Square-root size effect in the thermal conductivity of a wire

A thin wire conducts heat less well than the bulk solid because its walls scatter phonons. In a Debye solid with an umklapp rate proportional to ω², the fractional loss falls with the wire diameter D as D^(−1/2) when D is large. The derivation below gives the conductivity for every D, and then its limits, its sensitivity to diameter and temperature, and a numerical illustration.

1. Premises and conventions

Angular frequency is ω, temperature T, and k the conductivity along the wire axis z. A subscript 0 on k marks the bulk solid, D → ∞.

(a) Heat is carried by phonons in three branches with the same isotropic dispersion ω = v q, up to the Debye frequency ω_D. The wire keeps these bulk modes.

(b) Each mode has the heat capacity k_B. This is the high-temperature limit of the Planck expression, and section 7 replaces it by the full expression.

(c) Each mode relaxes to local equilibrium at a rate 1/τ, and independent rates add.

(d) Umklapp scattering contributes the rate B T ω², with one constant B for all branches.

(e) The walls contribute the rate v/D, the same for all modes and positions in the cross-section.

The rate of a mode is therefore

1/τ(ω) = B T ω² + v/D.

2. From the relaxation rate to the conductivity

Let n₀(ω, T) be the Bose–Einstein occupation and n₀ + δn the occupation in a small, steady temperature gradient dT/dz. To first order in the gradient, the Boltzmann equation balances drift against relaxation:

v_z (∂n₀/∂T)(dT/dz) = −δn/τ.

Hence δn = −τ v_z (∂n₀/∂T)(dT/dz). The equilibrium part n₀ carries no net heat, since modes with opposite velocities cancel. The heat flux is the sum of ħω v_z δn over all modes per unit volume:

J = −(dT/dz) Σ ħω (∂n₀/∂T) v_z² τ.

Comparison with Fourier's law, J = −k dT/dz, gives k as the sum. Three ingredients turn it into an integral.

First, the directional average of v_z² is v²/3, because the average of cos²θ over a sphere is 1/3.

Second, the heat capacity of one mode is

ħω ∂n₀/∂T = k_B y² e^y/(e^y − 1)², with y = ħω/(k_B T).

As y → 0 this tends to k_B, which is premise (b).

Third, the number of wave vectors per unit volume between q and q + dq is 4πq² dq/(2π)³ = q² dq/(2π²). With q = ω/v and three branches, the density of modes is

g(ω) = 3ω²/(2π² v³).

Together these give

k = (1/3) ∫₀^ω_D g(ω) k_B v² τ(ω) dω
  = [k_B/(2π² v)] ∫₀^ω_D ω² dω/(B T ω² + v/D).

3. The bulk solid: a flat spectrum

For D → ∞ the wall rate vanishes. The factor ω² from the density of modes then cancels the factor ω² in the umklapp rate, and the integrand is the constant 1/(B T). Therefore

k₀ = k_B ω_D/(2π² v B T).

Equal frequency intervals carry equal shares of the bulk conductivity. Low-frequency modes are few, but their long lifetimes compensate exactly for their small number.

The bulk mean free path is Λ(ω) = v/(B T ω²). It is shortest at the Debye frequency, where it equals

L_min = v/(B T ω_D²).

With the scaled frequency u = ω/ω_D, which runs from 0 to 1, this reads Λ = L_min/u². Modes with a mean free path above some length L ≥ L_min are those with u < √(L_min/L). Since the spectrum is flat in u, they carry the fraction √(L_min/L) of k₀. This slowly falling tail of long paths is the source of the square-root law.

4. The wire: evaluating the integral

Divide the conductivity of the wire by k₀ and substitute ω = ω_D u:

k/k₀ = ∫₀¹ B T ω_D² u² du/(B T ω_D² u² + v/D).

Dividing numerator and denominator by B T ω_D² leaves one parameter:

k/k₀ = ∫₀¹ u² du/(u² + s²), with s² = v/(B T ω_D² D) = L_min/D.

Write u²/(u² + s²) = 1 − s²/(u² + s²). The first term integrates to 1. For the second, the antiderivative of s²/(u² + s²) is s arctan(u/s), which is zero at u = 0. The result is

k/k₀ = 1 − s arctan(1/s), s = √(L_min/D).

The fractional loss is

1 − k/k₀ = s arctan(1/s).

The parameter s has a direct meaning. The two scattering rates are equal at the frequency ω_c = √(v/(B T D)), and ω_c/ω_D = s. Modes well below ω_c are limited by the walls, modes well above it by umklapp scattering. Since s²/(u² + s²) grows with s at every u > 0, the loss rises steadily as the wire is made thinner.

5. Thick and thin wires

Thick wire, D ≫ L_min. For s > 0 the identity arctan(1/s) = π/2 − arctan s turns the loss into

1 − k/k₀ = (π/2) s − s arctan s.

Because 0 < arctan s < s, the loss is bounded on both sides:

(π/2) s − s² < 1 − k/k₀ < (π/2) s.

The two bounds differ by s², which vanishes faster than s. The leading behaviour is thus

1 − k/k₀ → (π/2) √(L_min/D).

Making a thick wire four times thicker halves the loss in this limit.

An expansion in powers of 1/D misses this term. Treating the wall rate as a small correction at every frequency would give the loss s² ∫₀¹ du/u², which diverges at u = 0. The correction is not small there: below ω_c the wall rate exceeds the umklapp rate, however thick the wire is. The width of this frequency range scales as D^(−1/2), and the flat spectrum passes that scaling on to the conductivity.

Thin wire, D ≪ L_min. Now 1/s is small, and arctan(1/s) = 1/s − 1/(3s³) + … gives

k/k₀ → 1/(3s²) = D/(3L_min).

The heat capacity per unit volume is C = ∫₀^ω_D g k_B dω = k_B ω_D³/(2π² v³), and the expression for k₀ can be written k₀ = C v L_min. The thin-wire limit is therefore k → C v D/3. The constant B has dropped out, since the walls then set the mean free path of every mode.

6. Two consequences for thermal design

A single mean free path understates the loss. Suppose all modes are given one bulk path Λ₁, chosen to reproduce k₀ = C v Λ₁/3. Then Λ₁ = 3L_min. Adding the wall rate yields

(k/k₀)_single = 1/(1 + Λ₁/D) = 1/(1 + 3s²),

with the loss 3s²/(1 + 3s²). For large D this falls as 1/D, not as D^(−1/2).

The sign of the difference holds for every D. In the wire a mode has the path f(Λ) = ΛD/(Λ + D), which is a concave function of Λ. The average over modes has the weight 3u² du, and the average of Λ with this weight is 3L_min. By Jensen's inequality the average of f(Λ) is smaller than f(3L_min), because the paths are not all equal. The spectrum of paths thus gives a larger loss than the single path fitted to the same bulk conductivity.

One exponent describes the sensitivity to diameter and to temperature. Define m = d ln k/d ln D at fixed T. As s varies as D^(−1/2), differentiation of the result gives

m = s [arctan(1/s) − s/(1 + s²)] / {2 [1 − s arctan(1/s)]}.

It tends to 0 for thick wires and to 1 for thin ones. The ratio k/k₀ depends on D and T through the product D T alone, while k₀ varies as 1/T. Hence, at fixed D,

d ln k/d ln T = m − 1.

A thinner wire is therefore less sensitive to temperature than the bulk solid, for which the slope is −1.

7. Heat capacity below the Debye temperature

The Debye temperature is θ = ħω_D/k_B. When T is not large compared with θ, premise (b) can be replaced by the full heat capacity k_B w(y), where

w(y) = [(y/2)/sinh(y/2)]², y = θu/T.

This is the Planck expression of section 2 in another form. The rates in premises (d) and (e) are kept. With the average W(T) = ∫₀¹ w(θu/T) du, the bulk conductivity becomes

k₀ = k_B ω_D W(T)/(2π² v B T),

and the loss becomes

1 − k/k₀ = (1/W(T)) ∫₀¹ w(θu/T) s²/(u² + s²) du.

Two changes raise the loss when B is fitted to a bulk conductivity measured at a temperature T_r.

First, W(T_r) < 1, so the fit gives a smaller B. The value of s² found with premise (b) must be divided by W(T_r).

Second, w falls with u, and so does s²/(u² + s²). A weight that falls with u favours the low frequencies, where the loss is greatest. By Chebyshev's integral inequality the weighted average exceeds the unweighted one.

The formula s arctan(1/s) with B fitted under premise (b) is thus a lower estimate of the loss in this extended model.

8. Illustration: a silicon nanowire

Take a silicon nanowire of diameter D = 115 nm at T = 400 K. The compiled Debye temperature is θ = 645 K (Råsander 2015), and the compiled bulk conductivity is 130 W/(m K) (Ioffe Institute). The latter is listed without a temperature, so an assumed reference temperature T_r = 300 K is assigned to it. The sound velocity of the Debye model is an assumed v = 6000 m/s. The results belong to this model wire.

Step 1. The Debye frequency is ω_D = k_B θ/ħ = 8.44 × 10¹³ s⁻¹.

Step 2. Under premise (b), k₀ varies as 1/T. At the wire temperature it is

k₀ = 130 × 300/400 = 97.5 W/(m K).

Step 3. Solving the bulk formula for B T and inserting it in L_min gives

L_min = 2π² v² k₀/(k_B ω_D³) = 8.33 nm.

Step 4. The size parameter is s = √(L_min/D) = 0.269.

Step 5. The conductivity ratio is k/k₀ = 1 − s arctan(1/s) = 0.648, so that

k = 63.2 W/(m K).

The walls remove 35.2 % of the bulk conductivity. The leading term (π/2)s alone would give 42.3 %, and the single mean free path 3L_min would give 17.9 %.

Step 6. The exponent is m = 0.220. For small changes, the conductivity thus varies as D^m with this m at fixed temperature, and as T^(m−1) at fixed diameter.

Step 7. The wire temperature lies below θ, so section 7 applies. With the full heat capacity and B refitted at T_r, the loss is 38.5 % and the conductivity of the wire is 63.1 W/(m K). The bulk value at the wire temperature is then 103 W/(m K).

Step 8. The loss formula of section 4 also sets the diameter at which the loss has fallen to a chosen level. Under premise (b), solving s arctan(1/s) = 10 % gives s = 0.0665, and hence D = L_min/s² = 1.89 µm. This diameter is 226 times the shortest mean free path L_min.

Diameter D is varied in the plot of the fractional loss under premise (b), with T = 400 K and L_min = 8.33 nm held fixed. The full result approaches the leading term (π/2)s in thick wires. The loss for the single mean free path 3L_min falls more steeply there and reaches the chosen level of 10 % at a much smaller diameter.

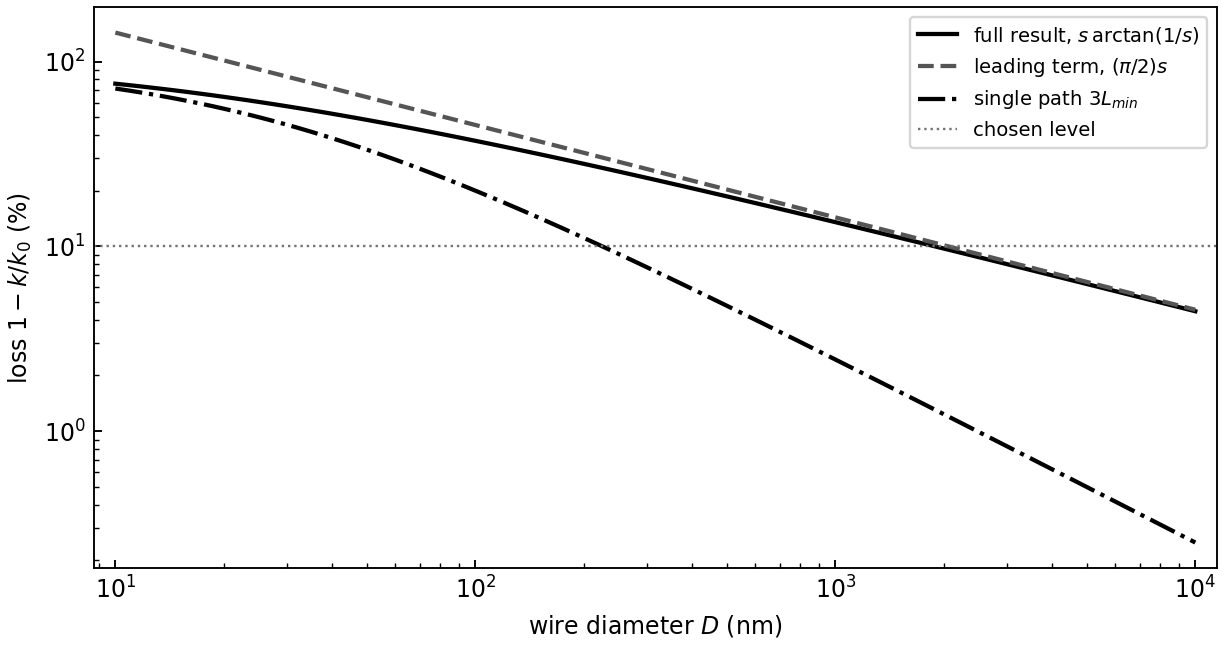

